# Crossover from pair adsorption to atom abstraction

## Statement

A surface with one kind of site is exposed to a steady flux of F₂. Let $u(t)$ be the fraction of sites that are bare, with $u(0)=1$. Abstraction fills single sites with rate constant $a>0$. Dissociative pair adsorption fills two sites at a time and lowers $u$ at the rate $bu^2$, with $b>0$. Then

$$
\frac{du}{dt}=-au-bu^2,\qquad
u(t)=\frac{a\,e^{-at}}{a+b\left(1-e^{-at}\right)} .
$$

Four consequences describe the crossover.

1. **Start.** For $a\to0$ at fixed $b$ and $t$, the bare fraction becomes $1/(1+bt)$, the second-order law.
2. **Tail.** For $t\to\infty$, $u\,e^{at}\to a/(a+b)$, so the decay becomes exponential with rate constant $a$.
3. **Crossover.** If $b>a$, both channels fill sites equally fast when
$$
u_c=\frac ab,\qquad t_c=\frac1a\ln\frac{2b}{a+b}.
$$
4. **Last sites.** Of the sites still bare at the bare fraction $u$, abstraction eventually fills the share
$$
S=\frac{a}{bu}\ln\!\left(1+\frac{bu}{a}\right),
$$
which tends to 1 as $u\to0$. In the same limit a bare site is isolated, meaning that all its neighbours are filled, with a probability that tends to 1.

## Premises and conventions

- The surface is large. It has $n_s$ equivalent sites per area, each with $z$ neighbours, and each site is bare or holds one fluorine atom.
- Molecules strike each site at the constant rate $\nu$.
- **Abstraction:** if the struck site is bare, the molecule leaves one atom there with probability $s_1$. The other atom departs and does not return.
- **Pair adsorption:** the molecule selects one neighbour of the struck site at random. If both sites are bare, it fills both with probability $s_2$, where $s_1+s_2\le1$.
- All other impacts leave the surface unchanged. Fluorine does not desorb, and no germanium is removed.
- Adsorbed atoms rearrange among the sites much faster than new atoms arrive, and they do not interact beyond the exclusion of double occupation. The occupations of different sites are therefore taken as independent at every moment, each site being bare with probability $u$.

A share of filling refers to events that lower the number of bare sites. Rearrangement leaves that number unchanged.

## Proof

### The rate equation

A struck site is bare with probability $u$. Abstraction therefore fills $s_1u$ sites per impact on average. By independence, the struck site and the selected neighbour are both bare with probability $u^2$. Pair adsorption fills two sites in each successful event, hence $2s_2u^2$ sites per impact. With $\nu$ impacts per site and time,

$$
\frac{du}{dt}=-\nu s_1u-2\nu s_2u^2 .
$$

Comparison with the stated equation gives

$$
a=\nu s_1,\qquad b=2\nu s_2 .
$$

The factor 2 belongs to $b$ because $b$ counts filled sites, not adsorption events.

### The solution

The constant function $u=0$ solves the rate equation. Its right-hand side is a polynomial in $u$, so solutions through a given point are unique, and the solution that starts at 1 cannot reach 0 at a finite time. Hence $w=1/u$ is defined throughout, and

$$
\frac{dw}{dt}=-\frac1{u^2}\frac{du}{dt}=\frac au+b=aw+b,\qquad w(0)=1 .
$$

Multiplication by $e^{-at}$ turns this linear equation into

$$
\frac{d}{dt}\left(w\,e^{-at}\right)=b\,e^{-at}.
$$

Integration from 0 to $t$ gives

$$
w\,e^{-at}-1=\frac ba\left(1-e^{-at}\right).
$$

Solving for $u=1/w$ yields the stated solution. The equivalent form

$$
\frac1u=1+\left(1+\frac ba\right)\left(e^{at}-1\right)
$$

is convenient for the limits and for the inversion.

### Start and tail

As $a\to0$ at fixed $b$ and $t$, $(e^{at}-1)/a\to t$ and $e^{at}-1\to0$. The last equation then becomes $1/u=1+bt$, which proves the first consequence.

For every $t>0$, the inequality $e^{at}-1>at$ gives

$$
\frac1u>1+(a+b)t>1+bt .
$$

Abstraction thus makes the bare fraction smaller than pair adsorption alone would leave it.

For the tail, multiply the solution by $e^{at}$:

$$
u\,e^{at}=\frac{a}{a+b\left(1-e^{-at}\right)}\longrightarrow\frac{a}{a+b}
\qquad(t\to\infty).
$$

The approach to this limit follows from the solution without further approximation. Since

$$
1+\frac{bu}{a}
=\frac{a+b\left(1-e^{-at}\right)+b\,e^{-at}}{a+b\left(1-e^{-at}\right)}
=\frac{a+b}{a+b\left(1-e^{-at}\right)},
$$

one has

$$
u=\frac{a}{a+b}\,e^{-at}\left(1+\frac{bu}{a}\right).
$$

The relative excess of $u$ over its exponential asymptote is therefore $bu/a$, the ratio of the pair rate to the abstraction rate.

The change of regime also appears in the logarithmic slope,

$$
-\frac{d\ln u}{dt}=a+bu .
$$

It falls steadily from $a+b$ at the start to $a$ in the tail. These two slopes determine both constants.

### The crossover

The two filling rates are equal when $au=bu^2$. Since $u>0$, this means $u_c=a/b$. The value lies below the initial fraction 1 when $b>a$. If $b\le a$, abstraction is at least as fast as pair adsorption from the start.

Solving the equation for $1/u$ for the time gives

$$
e^{at}=\frac{a+bu}{u(a+b)},\qquad
t(u)=\frac1a\ln\frac{a+bu}{u(a+b)} .
$$

At $u=a/b$ the numerator is $2a$ and the denominator is $a(a+b)/b$. Their ratio is $2b/(a+b)$, which proves the formula for $t_c$. At this moment $bu/a=1$, so the bare fraction is twice its exponential asymptote.

### Who fills the last sites

During $dt$, abstraction fills the fraction $au\,dt$ of all sites. The rate equation gives $dt=-du/[u(a+bu)]$. From the moment at which the bare fraction is $u$ until completion, abstraction therefore fills

$$
A(u)=\int_0^u\frac{a\,dv}{a+bv}
=\frac ab\ln\!\left(1+\frac{bu}{a}\right).
$$

Division by $u$ gives the share $S$. With $x=bu/a$, it can be written as

$$
S=\frac{\ln(1+x)}x=\int_0^1\frac{dy}{1+xy}.
$$

The integrand decreases with $x$ for every $y>0$ and tends to 1 as $x\to0$. Hence $S$ rises towards 1 as the surface fills. At the crossover $x=1$, so abstraction fills the share $\ln2$ of the sites that are still bare.

By independence, all $z$ neighbours of a bare site are filled with probability $(1-u)^z$. This also tends to 1 as $u\to0$. The last bare sites are thus isolated in the limit, and the share of them filled by abstraction tends to 1. This completes the proof of the four consequences.

### Atom and molecule balance

Over the whole exposure, abstraction fills the fraction

$$
A_\infty=A(1)=\frac ab\ln\!\left(1+\frac ba\right)
$$

of the sites. Each of these events ejects one fluorine atom, so $n_sA_\infty$ atoms per area leave the surface. Pair adsorption fills the fraction $1-A_\infty$ and uses half a molecule per filled site. The number of molecules that react per site is therefore

$$
A_\infty+\frac{1-A_\infty}{2}=\frac{1+A_\infty}{2}.
$$

## Numerical illustration: F₂ on a model Ge(100) surface

The gas is ideal F₂ at 300 K and 10⁻⁴ Pa, with molecular mass $m=$ 37.997 amu. The model surface has an assumed site density $n_s=$ 6 × 10¹⁴ cm⁻². The assumed reaction probabilities are $s_1=$ 0.02 for abstraction and $s_2=$ 0.4 for pair adsorption. The independent occupations stated in the premises are also assumed. All results below belong to this model.

The Hertz–Knudsen law for an ideal gas with a Maxwell velocity distribution gives the impact rate per site:

$$
\nu=\frac{P}{n_s\sqrt{2\pi mk_BT}} .
$$

Its value is 0.411 s⁻¹. The rate constants follow as $a=\nu s_1=$ 0.00823 s⁻¹ and $b=2\nu s_2=$ 0.329 s⁻¹.

The crossover lies at the bare fraction $u_c=$ 0.0250 and is reached after $t_c=$ 81.3 s. The table compares the solution with pair adsorption alone. Its last column is the abstraction share of the momentary filling rate, $a/(a+bu)$.

| Time (s) | Bare fraction $u$ | Pair adsorption alone, $1/(1+bt)$ | Abstraction share of rate |
|---:|---:|---:|---:|
| 10 | 0.221 | 0.233 | 0.101 |
| 100 | 0.0188 | 0.0295 | 0.571 |
| 400 | 9.43 × 10⁻⁴ | 0.00754 | 0.964 |

The first row lies before the crossover and the other two lie after it.

Time $t$ is varied in the plot of the bare fraction, with $a=$ 0.00823 s⁻¹ and $b=$ 0.329 s⁻¹ held fixed. The full solution starts close to the curve for pair adsorption alone, then falls below it and approaches the exponential asymptote, a straight line on the logarithmic scale. At the marked crossover time $t_c$ it is still twice the asymptote.

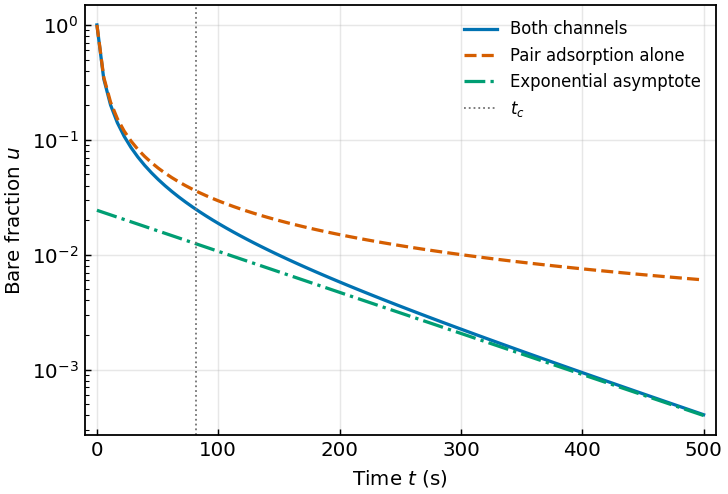

Let the modification step end when the bare fraction has fallen to 0.001. The inverted solution gives an exposure time of

$$
t_f=\frac1a\ln\frac{a+bu_f}{u_f(a+b)},
$$

which is 393 s. Pair adsorption alone would need $(1/u_f-1)/b$, or 3040 s. Abstraction thus shortens the exposure by a factor of 7.72, although over the complete filling it supplies the fraction $A_\infty=$ 0.0928 of the sites. The corresponding number of ejected fluorine atoms is 5.57 × 10¹³ cm⁻².